# Rotational-strength sum rule and Drude dispersion in a model of cubic NaClO₃

## Problem

A cubic NaClO₃ crystal is represented by the model below. Its structure and all its parameters are assumed, and the results belong to the model.

**Lattice.** A cubic cell of edge $a$ holds four chromophores, one per formula unit, so their number density is $N=4/a^3$. Their threefold axes lie along the four body diagonals. Twofold rotations about the cube axes carry them into one another, so the arrangement has the symmetry of point group 23.

**Chromophore.** Three electrons (charge $-e$, mass $m_e$, spin ignored) oscillate about the points $\mathbf r_\nu=b\,\hat{\mathbf r}_\nu$, $\nu=1,2,3$. These points are equally spaced on a circle normal to the threefold axis $\hat{\boldsymbol\zeta}$. Electron $\nu$ has displacement $\xi_\nu$ and momentum $p_\nu$ along

$$\mathbf u_\nu=\cos\theta\,\hat{\boldsymbol\zeta}+\sin\theta\,\hat{\mathbf t}_\nu,\qquad \hat{\mathbf t}_\nu=\hat{\boldsymbol\zeta}\times\hat{\mathbf r}_\nu .$$

The Hamiltonian is

$$H=\sum_\nu\frac{p_\nu^2}{2m_e}+\frac12m_e\omega_0^2\sum_{\nu,\nu'}S_{\nu\nu'}\,\xi_\nu\xi_{\nu'},$$

where $S$ has 1 on the diagonal and $\kappa$ elsewhere.

| Assumed parameter | Value |
|---|---|
| Cell edge $a$ | 0.65 nm |
| Radius $b$ | 0.1 nm |
| Tilt $\theta$ | 10° |
| Uncoupled resonance $\lambda_0=2\pi c/\omega_0$ | 180 nm |
| Coupling $\kappa$ | −0.04 |

**Premises.**

- The response is linear and undamped, and the light is off resonance.
- The chromophores are independent, and each feels the macroscopic field.
- Terms are kept to first order in the wave number times the size of a chromophore.
- The relative permittivity $\epsilon$ is positive at the frequency considered.

**Conventions.** Units are SI, fields vary as $e^{-i\omega t}$, and $\lambda=2\pi c/\omega$ is the vacuum wavelength. The rotatory power $\rho$ is the angle of rotation per unit path. It is positive when the polarisation turns clockwise for an observer facing the source. The transition $0\to n$ has frequency $\omega_n$, wavelength $\lambda_n$ and rotational strength

$$R_n=\operatorname{Im}\left(\boldsymbol\mu_{0n}\cdot\mathbf m_{n0}\right),$$

with $\boldsymbol\mu$ and $\mathbf m$ the electric and magnetic dipole operators.

**Constants.** $e=$ 1.602 × 10⁻¹⁹ C; $m_e=$ 9.109 × 10⁻³¹ kg; $\hbar=$ 1.055 × 10⁻³⁴ J s; $c=$ 2.998 × 10⁸ m/s; $\mu_0=1/(\epsilon_0c^2)=$ 1.257 × 10⁻⁶ V s/(A m); $\mu_B=e\hbar/2m_e=$ 9.274 × 10⁻²⁴ A m²; $N_A=$ 6.022 × 10²³ mol⁻¹.

**Tasks.**

1. Prove that $\sum_nR_n=0$.
2. Derive $\rho(\lambda)$, the molar rotation, and the limits of $\rho$ at long and short wavelength.
3. Find the wavelengths and rotational strengths of the model's transitions.
4. Evaluate $\rho$ at 1200, 600, 300, 100 and 20 nm. At 600 nm, find the molar rotation and the rotation by a plate of thickness $d=$ 2 mm.
5. Match a one-term Drude law to the long-wavelength behaviour, and test it against the sum rule.

## Solution

### 1. Sum rule

For electrons,

$$\boldsymbol\mu=-e\sum\mathbf r,\qquad \mathbf m=-\frac{e}{2m_e}\sum\mathbf L,\qquad \mathbf L=\mathbf r\times\mathbf p .$$

Both operators are Hermitian, so $\boldsymbol\mu_{00}\cdot\mathbf m_{00}$ is real. The term $n=0$ can therefore be added to the sum without changing it. Closure, $\sum_n|n\rangle\langle n|=1$, gives

$$\sum_nR_n=\operatorname{Im}\langle0|\boldsymbol\mu\cdot\mathbf m|0\rangle=\frac1{2i}\sum_j\langle0|[\mu_j,m_j]|0\rangle ,$$

where $j$ runs over Cartesian components. Operators of different electrons commute. For one electron $[x_i,L_j]=i\hbar\,\varepsilon_{ijl}\,x_l$, which vanishes for equal indices. Hence

$$\boxed{\sum_nR_n=0}\tag{1}$$

In the model the electrons move on lines, and

$$\boldsymbol\mu=-e\sum_\nu\xi_\nu\mathbf u_\nu,\qquad \mathbf m=-\frac{e}{2m_e}\sum_\nu p_\nu\,\mathbf r_\nu\times\mathbf u_\nu .\tag{2}$$

The summed commutator is then proportional to $\sum_\nu\mathbf u_\nu\cdot(\mathbf r_\nu\times\mathbf u_\nu)=0$, so (1) holds here too.

### 2. Dispersion law

**Induced moments.** Write the perturbation as $-\tfrac12(Ve^{-i\omega t}+\text{h.c.})$ with

$$V=\boldsymbol\mu\cdot\mathbf E+\mathbf m\cdot\mathbf B+\tfrac12Q_{jl}\,\partial_jE_l,\qquad Q_{jl}=-e\sum x_jx_l .$$

Repeated Cartesian indices are summed. First-order perturbation theory gives the complex amplitude induced in an observable $X$:

$$\tilde X=\frac1\hbar\sum_{n\ne0}\left[\frac{X_{0n}V_{n0}}{\omega_n-\omega}+\frac{V_{0n}X_{n0}}{\omega_n+\omega}\right].$$

$H$ is real, so its eigenfunctions can be chosen real. The elements of $\boldsymbol\mu$ and $Q$ are then real, and those of $\mathbf m$ are imaginary, with $\mathbf m_{0n}=-\mathbf m_{n0}$. The mixed electric–magnetic terms thus carry the factor

$$\frac1{\omega_n-\omega}-\frac1{\omega_n+\omega}=\frac{2\omega}{\omega_n^2-\omega^2}.$$

**Cubic average.** Average a second-rank tensor over the cell. The twofold axes remove its off-diagonal elements, and the threefold axes make its diagonal elements equal. It becomes one third of its trace times the unit tensor. The dipole terms per chromophore are

$$\tilde{\boldsymbol\mu}=\alpha\mathbf E+i\omega\beta\,\mathbf B,\qquad \tilde{\mathbf m}=-i\omega\beta\,\mathbf E,$$

$$\alpha=\frac2{3\hbar}\sum_n\frac{\omega_n|\boldsymbol\mu_{0n}|^2}{\omega_n^2-\omega^2},\qquad \beta=\frac2{3\hbar}\sum_n\frac{R_n}{\omega_n^2-\omega^2}.\tag{3}$$

**Quadrupole terms.** The field gradient induces a dipole, and the field induces a quadrupole, whose density enters the polarisation as $-\tfrac12N\partial_j\tilde Q_{ij}$. Together they add to $P_i$

$$\tfrac12N\,(T_{i,jl}-T_{l,ij})\,\partial_jE_l,\qquad T_{i,jl}=\frac2\hbar\sum_n\frac{\omega_n(\mu_i)_{0n}(Q_{jl})_{n0}}{\omega_n^2-\omega^2}.$$

In the cell average, the twofold axes remove every component of $T$ with a repeated index. The threefold axes and the symmetry in $j,l$ make the remaining six equal. The bracket vanishes, so (3) describes light travelling in any direction.

**Circular waves.** Take $z$ along the beam and $\mathbf E\propto\mathbf e_\sigma e^{ikz}$, with $\mathbf e_\sigma=(\hat{\mathbf x}+i\sigma\hat{\mathbf y})/\sqrt2$ and $\sigma=\pm1$. Since $\hat{\mathbf z}\times\mathbf e_\sigma=-i\sigma\mathbf e_\sigma$, Faraday's law gives $\mathbf B=-i\sigma(k/\omega)\mathbf E$. Insert this in the Ampère–Maxwell law,

$$i\mathbf k\times\left(\mathbf B/\mu_0-N\tilde{\mathbf m}\right)=-i\omega\left(\epsilon_0\mathbf E+N\tilde{\boldsymbol\mu}\right).$$

With $\epsilon=1+N\alpha/\epsilon_0$ and $g=\mu_0N\omega^2\beta$, the result is

$$k^2-2\sigma gk-\epsilon\,\omega^2/c^2=0.\tag{4}$$

The forward roots are $k_\sigma=\bar k+\sigma g$, where $\bar k=\sqrt{\epsilon\omega^2/c^2+g^2}$. A wave polarised along $\hat{\mathbf x}$ at $z=0$ becomes

$$\frac{\mathbf e_+e^{ik_+z}+\mathbf e_-e^{ik_-z}}{\sqrt2}=e^{i\bar kz}\left(\hat{\mathbf x}\cos gz-\hat{\mathbf y}\sin gz\right).$$

For $g>0$ this turns clockwise as seen facing the source. So $\rho=g$, independent of $\epsilon$. Using $\omega^2/(\omega_n^2-\omega^2)=\lambda_n^2/(\lambda^2-\lambda_n^2)$ gives the **Drude law**:

$$\boxed{\rho=\frac{2\mu_0N}{3\hbar}\sum_n\frac{R_n\lambda_n^2}{\lambda^2-\lambda_n^2}}\tag{5}$$

**Molar rotation.** Define $[M]=\rho N_A/N$. The rotational strength in Gaussian units is $R_n^{\rm G}=\mu_0cR_n/4\pi$, which turns the prefactor of $[M]$ into $16\pi^2N_A/3hc$. With cgs inputs this gives rad cm² mol⁻¹. Conversion to degrees and decimoles multiplies it by $(180/\pi)/10$:

$$[M]=\frac{96\pi N_A}{hc}\sum_n\frac{R_n^{\rm G}\lambda_n^2}{\lambda^2-\lambda_n^2}\qquad\text{in deg cm}^2\,\text{dmol}^{-1}.\tag{6}$$

**Limits.** Let a finite number of transitions carry rotational strength. For $\lambda$ far above every $\lambda_n$, the leading term of (5) is

$$\rho\simeq\frac{2\mu_0N}{3\hbar}\,\frac1{\lambda^2}\sum_nR_n\lambda_n^2 .$$

The rotation falls as $\lambda^{-2}$, provided this weighted sum is not zero.

For short wavelengths use

$$\frac{\lambda_n^2}{\lambda^2-\lambda_n^2}=-1-\frac{\lambda^2}{\lambda_n^2-\lambda^2}.$$

Each term of (5) tends to a constant, and by (1) the constants add to zero. For $\lambda$ far below every $\lambda_n$,

$$\rho\simeq-\frac{2\mu_0N}{3\hbar}\,\lambda^2\sum_n\frac{R_n}{\lambda_n^2}.$$

Expression (5) therefore vanishes at high frequency. It describes the crystal as long as the premise $kb\ll1$ holds.

### 3. Transitions of the model

Let $v_{n\nu}$ be the real orthonormal eigenvectors of $S$.

- The symmetric mode, labelled $\parallel$, has $v_\nu=1/\sqrt3$ and $\omega_\parallel^2=\omega_0^2(1+2\kappa)$.
- Two degenerate modes, labelled $\perp$, have $\sum_\nu v_\nu=0$ and $\omega_\perp^2=\omega_0^2(1-\kappa)$.

The operators (2) are linear in the mode coordinates $q_n$ and momenta $p_n$. They connect the ground state to the three one-quantum states and to no other, with

$$\langle0|q_n|1\rangle=\sqrt{\frac{\hbar}{2m_e\omega_n}},\qquad \langle1|p_n|0\rangle=i\sqrt{\frac{\hbar m_e\omega_n}{2}}.$$

The product of these elements is $i\hbar/2$ for every mode. Hence

$$R_n=\frac{e^2\hbar}{4m_e}\,\mathbf U_n\cdot\mathbf W_n,\qquad \mathbf U_n=\sum_\nu v_{n\nu}\mathbf u_\nu,\qquad \mathbf W_n=\sum_\nu v_{n\nu}\,\mathbf r_\nu\times\mathbf u_\nu .$$

Here $\mathbf r_\nu\times\mathbf u_\nu=b(\sin\theta\,\hat{\boldsymbol\zeta}-\cos\theta\,\hat{\mathbf t}_\nu)$.

**Symmetric mode.** The tangents add to zero, so $\mathbf U=\sqrt3\cos\theta\,\hat{\boldsymbol\zeta}$ and $\mathbf W=\sqrt3\,b\sin\theta\,\hat{\boldsymbol\zeta}$.

**Each degenerate mode.** The axial parts add to zero, so $\mathbf U=\sin\theta\,\boldsymbol\tau$ and $\mathbf W=-b\cos\theta\,\boldsymbol\tau$, with $\boldsymbol\tau=\sum_\nu v_\nu\hat{\mathbf t}_\nu$. Different tangents have scalar product $-1/2$, which gives $|\boldsymbol\tau|^2=3/2$.

The strengths are

$$R_\parallel=\tfrac34\,e\mu_Bb\sin2\theta,\qquad R_\perp=-\tfrac12R_\parallel .$$

They satisfy $R_\parallel+2R_\perp=0$, as (1) requires. The mirror-image chromophore has $\theta\to-\theta$, which reverses every $R_n$ and hence $\rho$.

**Numbers.**

- $\lambda_\parallel=\lambda_0/\sqrt{1+2\kappa}=$ 187.7 nm
- $\lambda_\perp=\lambda_0/\sqrt{1-\kappa}=$ 176.5 nm
- $R_\parallel=\tfrac34\times$ (1.602 × 10⁻¹⁹ C)(9.274 × 10⁻²⁴ A m²)(1.00 × 10⁻¹⁰ m)(0.3420) = 3.81 × 10⁻⁵³ C A m³
- $R_\perp=$ −1.91 × 10⁻⁵³ C A m³ for each of the two modes

### 4. Rotatory power

Equation (5) becomes

$$\rho=K\left[\frac{\lambda_\parallel^2}{\lambda^2-\lambda_\parallel^2}-\frac{\lambda_\perp^2}{\lambda^2-\lambda_\perp^2}\right]=\frac{D\,\lambda^2}{(\lambda^2-\lambda_\parallel^2)(\lambda^2-\lambda_\perp^2)},\tag{7}$$

$$K=\frac{2\mu_0NR_\parallel}{3\hbar},\qquad D=K(\lambda_\parallel^2-\lambda_\perp^2).$$

For $\kappa=0$ the two wavelengths coincide, and $\rho$ vanishes although $R_\parallel\ne0$.

The unit of $K$ is

$$\frac{(\mathrm{V\,s\,A^{-1}\,m^{-1}})(\mathrm{m^{-3}})(\mathrm{C\,A\,m^3})}{\mathrm{J\,s}}=\mathrm{m^{-1}},$$

that is, radians per metre. The data give

- $N=4/a^3=$ 1.457 × 10²⁸ m⁻³
- $K=$ 4410 rad/m = 252.7 deg/mm
- $\lambda_\parallel^2-\lambda_\perp^2=$ 4064 nm²
- $D=$ 1.027 × 10⁶ deg nm²/mm

To check the premise $\epsilon>0$, insert $|\boldsymbol\mu_{0n}|^2=e^2\hbar|\mathbf U_n|^2/2m_e\omega_n$ in (3):

$$\epsilon=1+\frac{Ne^2}{\epsilon_0m_e}\left[\frac{\cos^2\theta}{\omega_\parallel^2-\omega^2}+\frac{\sin^2\theta}{\omega_\perp^2-\omega^2}\right].$$

| $\lambda$ (nm) | $\epsilon$ | $\parallel$ term (deg/mm) | $\perp$ term (deg/mm) | $\rho$ (deg/mm) |
|---|---|---|---|---|
| 1200 | 1.47 | 6.33 | -5.59 | 0.75 |
| 600 | 1.51 | 27.40 | -23.94 | 3.46 |
| 300 | 1.75 | 162.44 | -133.77 | 28.67 |
| 100 | 0.817 | -352.88 | 372.13 | 19.25 |
| 20 | 0.995 | -255.59 | 255.97 | 0.38 |

In every row $\epsilon>0$. The product $\bar kb$ is largest in the last row, where it is 0.031. In that row the two terms are close to $-K$ and $+K$, and their near cancellation is the sum rule at work.

The limiting forms of (7) give:

- Long wavelength: $D/\lambda^2=$ 0.713 deg/mm at 1200 nm, against 0.747 deg/mm from (7).
- Short wavelength: $D\lambda^2/(\lambda_\parallel^2\lambda_\perp^2)=$ 0.374 deg/mm at 20 nm, against 0.384 deg/mm from (7).

At 600 nm the plate turns the polarisation clockwise by

$\rho d=$ (3.46 deg/mm)(2 mm) = **6.92°**.

The molar volume is $N_A/N=$ 41.3 cm³/mol, so

$[M]=$ (34.6 deg/cm)(4.13 cm³/dmol) = **143 deg cm² dmol⁻¹**.

**Check without multipoles.** Drive each electron with the field at its own site, so that the force is proportional to $f_\nu=(\mathbf u_\nu\cdot\mathbf e_\sigma)\,e^{i\mathbf k\cdot\mathbf r_\nu}$. The oscillator equations give the susceptibility

$$\chi_\sigma=\frac{Ne^2}{\epsilon_0m_e}\left\langle f^\dagger\left(\omega_0^2S-\omega^2\right)^{-1}f\right\rangle ,$$

averaged over the four chromophores. Compare $k^2=(1+\chi_\sigma)\omega^2/c^2$ with (4). To first order in $k$,

$$\rho=\frac{\omega^2(\chi_+-\chi_-)}{4c^2k}.$$

For a beam along $[1\,2\,2]$ at 600 nm this gives 3.46 deg/mm, in agreement with (7).

### 5. One-term law

Divide the numerator and denominator of (7) by $\lambda^2$:

$$\rho=\frac{D}{\lambda^2-\lambda_c^2+\lambda_\parallel^2\lambda_\perp^2/\lambda^2},\qquad \lambda_c^2=\lambda_\parallel^2+\lambda_\perp^2 .$$

Dropping the last term of the denominator leaves the one-term law

$$\rho_1=\frac{D}{\lambda^2-\lambda_c^2},$$

which reproduces the $\lambda^{-2}$ and $\lambda^{-4}$ terms of (7). Its pole is at $\lambda_c=$ 258 nm. This exceeds both $\lambda_\parallel$ and $\lambda_\perp$, so it marks no transition of the model.

The one-term law $\rho_1$ follows the full law (7) closely at long wavelength, but rises above it as $\lambda$ falls towards $\lambda_c$. Both are plotted from 300 to 1200 nm, on the long-wavelength side of all the poles, for $\lambda_\parallel=$ 187.7 nm, $\lambda_\perp=$ 176.5 nm and $D=$ 1.027 × 10⁶ deg nm²/mm. The limiting form $D/\lambda^2$, which lacks the $\lambda^{-4}$ term, lies below (7) throughout this range and approaches it more slowly than $\rho_1$ does.

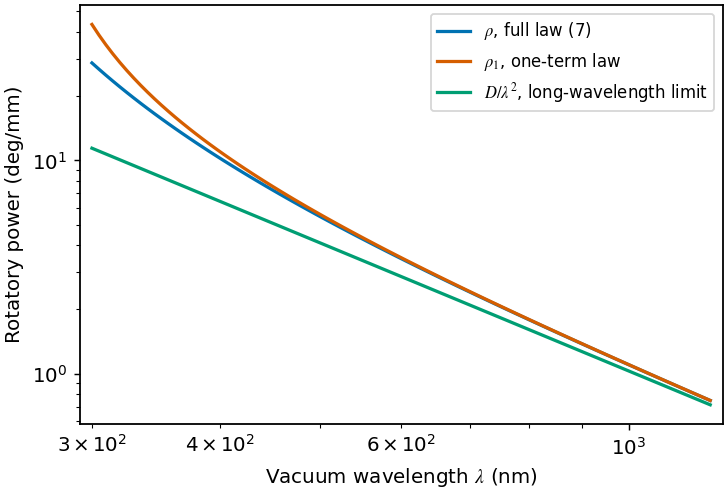

- At 600 nm, $\rho_1=$ 3.50 deg/mm, against 3.46 deg/mm from (7).
- At 300 nm, $\rho_1=$ 43.5 deg/mm, against 28.7 deg/mm from (7).
- As $\lambda\to0$, $\rho_1\to-D/\lambda_c^2=$ −15.5 deg/mm, whereas (7) tends to zero.

A single term with nonzero strength violates (1). A nonzero rotation of the form (5) that obeys the sum rule needs at least two distinct transition wavelengths, with rotational strengths of opposite sign.